# Temperature rise under the crust of a moisture-limited residue

A flat gel deposit reacts with water vapour and turns into an inert, porous crust. The reaction sits at a sharp front between crust and gel. The problems below derive the temperature difference between this front and the exposed surface, and then apply it to a hexachlorodisilane gel layer on an insulated steel exhaust wall.

**Conventions.** The coordinate $x$ runs inward from the exposed surface at $x=0$ to the front at $x=s$, so $s$ is the crust thickness. Behind the front lie the remaining gel and the wall.

| Symbol | Meaning |
|---|---|
| $c(x)$, $c_s$ | water concentration in the pore gas, and its value at the surface |
| $D$ | effective diffusivity: molar flux per total crust area, divided by the gradient of $c$ |
| $\varepsilon$ | porosity: pore volume per total crust volume |
| $J$ | molar water flux, counted positive inward |
| $k$ | thermal conductivity of the crust |
| $q$ | heat released per mole of water consumed, $q>0$ |
| $T_s$, $T_f$ | temperatures of surface and front |

**Premises.** $D$, $\varepsilon$, $k$ and $q$ are constant. The front consumes water as fast as it arrives, so $c(s)=0$. Heat crosses the crust by conduction, and the sensible heat carried by the moving gases is left out. The profiles in the crust are quasi-steady: at each moment they are the steady profiles for the current $s$.

## Problem 1: How much water reaches the front?

Find $c(x)$ and $J$ for a crust of thickness $s$.

**Solution.** The inert crust consumes no water, so the steady diffusion equation is $D\,c''(x)=0$ and $c$ is linear in $x$. The conditions $c(0)=c_s$ and $c(s)=0$ give

$$c(x)=c_s\left(1-\frac{x}{s}\right).$$

Fick's law then gives the inward flux

$$J=-D\,\frac{dc}{dx}=\frac{D c_s}{s}.$$

Doubling the crust thickness halves the water supply, and with it the heat release $qJ$ per area.

## Problem 2: How hot is the front?

The outer face of the wall is insulated. Find $T_f-T_s$ in the steady state.

**Solution.** First, the region behind the front. It contains no heat source, so the steady heat flux there does not depend on $x$. The flux is zero at the insulated face, hence zero everywhere behind the front. Gel and wall therefore sit at the uniform temperature $T_f$, and all the heat leaves through the crust.

Next, the crust. It has no heat source either, so $T$ is linear between $T_s$ and $T_f$, and the outward heat flux is $k(T_f-T_s)/s$. The balance at the front reads

$$\frac{k\,(T_f-T_s)}{s}=qJ=\frac{qDc_s}{s}.$$

The thickness cancels:

$$\boxed{\,T_f-T_s=\Theta\equiv\frac{qDc_s}{k}\,}$$

A thicker crust admits less water and retains heat better, both in proportion to $s$. The two effects compensate each other.

## Problem 3: Does the thickness also cancel against the gas temperature?

The surface passes its heat to a gas stream at temperature $T_g$ with heat-transfer coefficient $h$. Find $T_f-T_g$ for a given $c_s$.

**Solution.** The whole flux $qJ$ crosses the gas film, so $h(T_s-T_g)=qJ$ and

$$T_s-T_g=\frac{qDc_s}{hs}.$$

Adding the difference across the crust gives

$$T_f-T_g=\Theta\left(1+\frac{k}{hs}\right).$$

This difference depends on $s$. The cancellation belongs to the step from surface to front, so $T_s$ in the boxed result must not be replaced by the gas temperature.

## Problem 4: How fast does the crust grow, and what does it store?

Forming unit volume of crust consumes $n$ moles of water. Take $c_s$ and $T_s$ as constant, and $s=0$ at $t=0$. Find $s(t)$. Then compare the water and the heat stored in the crust with the totals consumed and released.

**Solution.** The front advances by $n\,ds/dt=J=Dc_s/s$. Separating variables gives

$$t=\frac{n s^2}{2Dc_s},\qquad s(t)=\sqrt{\frac{2Dc_s t}{n}}.$$

The heat flux $qJ$ falls as $1/\sqrt t$, while $\Theta$ stays constant.

With the linear profile of Problem 1, the pores hold $\varepsilon c_s s/2$ moles of water per total crust area, and the front has consumed $ns$. The stored share is

$$f_w=\frac{\varepsilon c_s}{2n}.$$

With $\gamma$ the heat capacity of the crust per volume, the linear temperature profile holds the heat $\gamma\Theta s/2$ above the level $T_s$. The reaction has released $qns$. The stored share is

$$f_h=\frac{\gamma\Theta}{2qn}.$$

The quasi-steady premise requires both shares to be small. Neither depends on $s$.

## Problem 5: When has the insulated wall warmed up?

The wall starts at $T_s$ and has heat capacity $C$ per area. Neglect the heat stored in gel and crust, and let gel and wall share the front temperature at each moment. Find $\theta=T_f-T_s$ as a function of $s$.

**Solution.** The wall takes up the heat that does not leave through the crust:

$$C\,\frac{d\theta}{dt}=qJ-\frac{k\theta}{s}.$$

Use $s$ as the clock. From Problem 4, $d\theta/dt=(J/n)\,d\theta/ds$. Dividing by $J=Dc_s/s$ removes the explicit $s$:

$$\frac{C}{n}\,\frac{d\theta}{ds}=q-\frac{k\theta}{Dc_s}=q\left(1-\frac{\theta}{\Theta}\right).$$

With $\theta=0$ at $s=0$ the solution is

$$\theta(s)=\Theta\left(1-e^{-s/s_0}\right),\qquad s_0=\frac{C\Theta}{qn}.$$

The difference rises towards $\Theta$ and does not overshoot it. The result of Problem 2 applies once $s\gg s_0$. A heavier wall needs a thicker crust to get there, but it reaches the same $\Theta$.

## Problem 6: Hexachlorodisilane gel on an insulated steel exhaust wall

A gel layer from hexachlorodisilane lies on the inner face of a steel exhaust wall whose back is insulated. Moist gas flows past it. The surface is kept at 300 K with a water partial pressure of 1500 Pa, and the gas temperature is adjusted to hold it there. Some gel remains below the crust throughout.

The model uses these assumed parameters:

| Assumed parameter | Value |
|---|---|
| $q$ | 100 kJ/mol |
| $D$ | 5 mm²/s |
| $k$ | 0.1 W/(m K) |
| $n$ | 0.01 mol/cm³ |
| $\varepsilon$ | 0.5 |
| $\gamma$ | 1 J/(cm³ K) |
| $C$ | 10 kJ/(m² K) |
| $h$ | 50 W/(m² K) |

(a) Find the front and wall temperatures. (b) Check the quasi-steady and warm-up conditions. (c) Compare crusts of 0.5 mm and 2 mm. (d) Find the water partial pressure that would limit $T_f-T_s$ to 2 K.

**Solution (a).** The ideal gas law gives $c_s=p/(RT_s)=$ 0.601 mol/m³. The boxed result gives

$\Theta=qDc_s/k=$ 3.01 K.

The front is at 303.0 K. By Problem 2 the steel has the same temperature, so a sensor on the insulated wall reads the front temperature.

**Solution (b).** The stored shares are $f_w=$ 1.50 × 10⁻⁵ and $f_h=$ 0.00150, both below 1/100. The warm-up thickness is $s_0=$ 30.1 µm. At the thinner of the two crusts, $\theta$ has passed 99/100 of $\Theta$, so the steady result applies to both.

**Solution (c).** The formulas of Problems 1 to 4 give:

| Quantity | Thinner crust | Thicker crust |
|---|---|---|
| $s$ (mm) | 0.5 | 2 |
| Time to form, $t$ (min) | 6.93 | 111 |
| Heat flux $qJ$ (W/m²) | 601 | 150 |
| $T_f-T_s$ (K) | 3.01 | 3.01 |
| $T_s-T_g$ (K) | 12.0 | 3.01 |
| $T_f-T_g$ (K) | 15.0 | 6.01 |

The heat flux falls as the crust thickens, but the difference across the crust does not change. The fall in $T_f-T_g$ comes entirely from the gas film.

The temperature difference across the crust, across the gas film and across both together is plotted against the crust thickness $s$ in the steady state, with the surface held at 300 K, a water partial pressure of 1500 Pa and the assumed parameters of the table. The crust's share is a horizontal line, while the film's share falls as $1/s$ and equals it at $s=k/h=$ 2 mm. The total therefore falls towards $\Theta$ as the crust thickens.

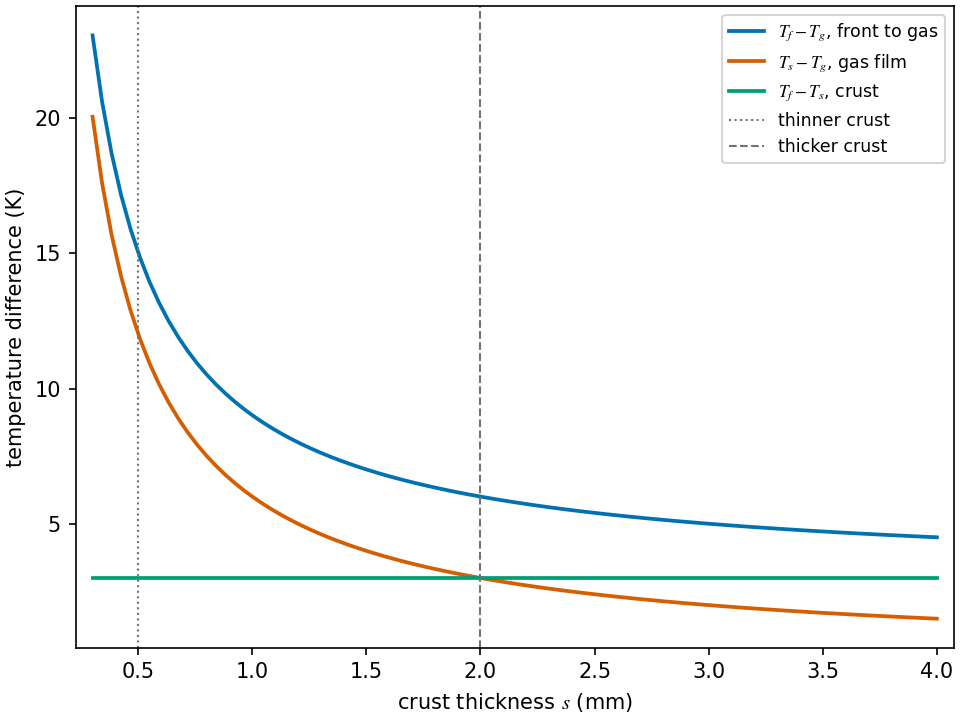

**Solution (d).** Setting $\Theta$ equal to the limit $\Delta T$ and solving for the pressure gives

$$p=\frac{kRT_s\,\Delta T}{qD},$$

which is 998 Pa. In the steady state of Problem 2, at fixed $T_s$, $D$, $k$ and $q$, the water partial pressure at the surface sets the temperature difference, whatever the thickness of the crust.